\paragraph{The question.}
A model two-dimensional channel has one orbital per site of a triangular lattice. Bond vectors $\mathbf a_1,\mathbf a_2$ enclose $120^\circ$, and $x=\mathbf k\cdot\mathbf a_1$, $y=\mathbf k\cdot\mathbf a_2$. With hopping amplitudes $-t$, $-t$ and $-t'$ along $\mathbf a_1$, $\mathbf a_2$ and $\mathbf a_1+\mathbf a_2$, $t>0$ and $r=t'/t$,
\begin{equation}
E/t=-2\cos x-2\cos y-2r\cos(x+y).
\end{equation}
At $r=1$ it has 1 minimum, 3 saddles and 2 maxima. How do this count and the van Hove energies respond when (a) $r$ falls to 0.8, (b) $r$ falls to 0.4, (c) $r=1$ but each hop along $\mathbf a_1$, $\mathbf a_2$, $-(\mathbf a_1+\mathbf a_2)$ gains a phase $\varphi=0.2$ rad?

\paragraph{Gap 1: where 1, 3, 2 comes from.}
Let $N_j$ count critical points with $j$ downward directions, all non-degenerate. The Morse inequalities on the 2-torus are
\begin{equation}
N_0\ge1,\quad N_1-N_0\ge1,\quad N_2-N_1+N_0=0,
\end{equation}
so the minimum count is 1, 2, 1. Since $E(\mathbf k)=E(-\mathbf k)$, the gradient is odd and vanishes at the four points $\mathbf G/2$, where $x,y\in\{0,\pi\}$. At $r=1$ the maxima $x=y=\pm2\pi/3$ are additional. With one minimum and two maxima, the last relation forces three saddles.

\paragraph{Gap 2: change (a).}
\emph{Reasoning.} The count persists while no Hessian determinant vanishes. To first order a critical energy shifts by $-2\cos(x+y)\,\delta t'$, because the gradient is zero there. Weakening the bond therefore lowers the saddles $(\pi,0)$ and $(0,\pi)$, raises the saddle $(\pi,\pi)$, and lowers both maxima, to about $(2+r)t=2.80\,t$.

\emph{Calculation.} Critical points obey $\sin x=\sin y=-r\sin(x+y)$. Besides $\mathbf G/2$ this leaves $x=y$ with $\cos x=-1/(2r)$, which are maxima for $r>1/2$. Hence
\begin{equation}
\frac{E_{(\pi,0)}}{t}=2r,\quad \frac{E_{(\pi,\pi)}}{t}=4-2r,\quad \frac{E_{\max}}{t}=2r+\frac1r .
\end{equation}
The count stays 1, 3, 2. The saddles split from $2t$ to $1.60\,t$ (two) and $2.40\,t$ (one); the top falls from $3t$ to $2.85\,t$.

\paragraph{Gap 3: change (b).}
\emph{Reasoning.} At $r=0$ the four points $\mathbf G/2$ alone remain. The minimum count already uses four, so it must be 1, 2, 1: somewhere on the way, one saddle and one maximum are lost on balance.

\emph{Calculation.} The Hessian determinant at $(\pi,\pi)$ is $4t^2(1-2r)$. At $r=1/2$ both maxima merge with this saddle, which is the single maximum below that value. At $r=0.4$ the top is $(4-2r)t=3.20\,t$, above the original $3t$.

As $r$ decreases from 1, the band top first falls, then rises and joins the energy at $(\pi,\pi)$ at $r=1/2$. The curves show the critical energies above the band minimum, in units of $t$, against $r$ for $\varphi=0$. Below $r=1/2$ the upper two coincide, because $(\pi,\pi)$ is then the single maximum.

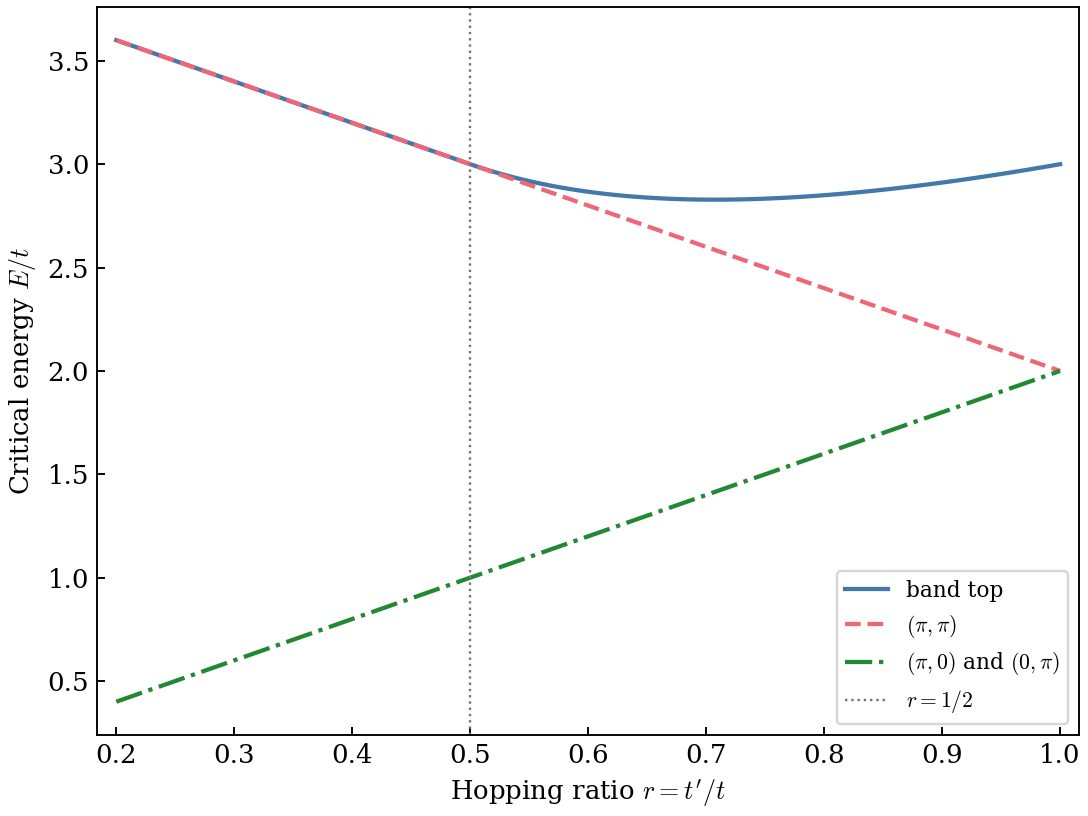

\paragraph{Gap 4: change (c).}
\emph{Reasoning.} Now $E(\mathbf k)\ne E(-\mathbf k)$, so saddles may leave $\mathbf G/2$, but the Morse relations remain. To first order the saddle energies stay put, while the maxima shift oppositely, by $\pm3\sqrt3\,t\varphi$.

\emph{Calculation.} From
\begin{equation}
E/t=-2[\cos(x+\varphi)+\cos(y+\varphi)+\cos(x+y-\varphi)]
\end{equation}
the saddles sit at $(\pi+2\varphi,\pi+2\varphi)$, $(\pi+2\varphi,-4\varphi)$ and $(-4\varphi,\pi+2\varphi)$, and
\begin{equation}
\frac{E_{\rm s}}{t}=2\cos3\varphi,\quad
\frac{E_\pm}{t}=3\cos\varphi\pm3\sqrt3\sin\varphi
\end{equation}
at $x=y=\pm2\pi/3$. Both of the latter remain maxima for $0\le\varphi<\pi/6$, so the count is still 1, 3, 2. The saddles drop together to $1.65\,t$; the maxima separate to $3.97\,t$ and $1.91\,t$.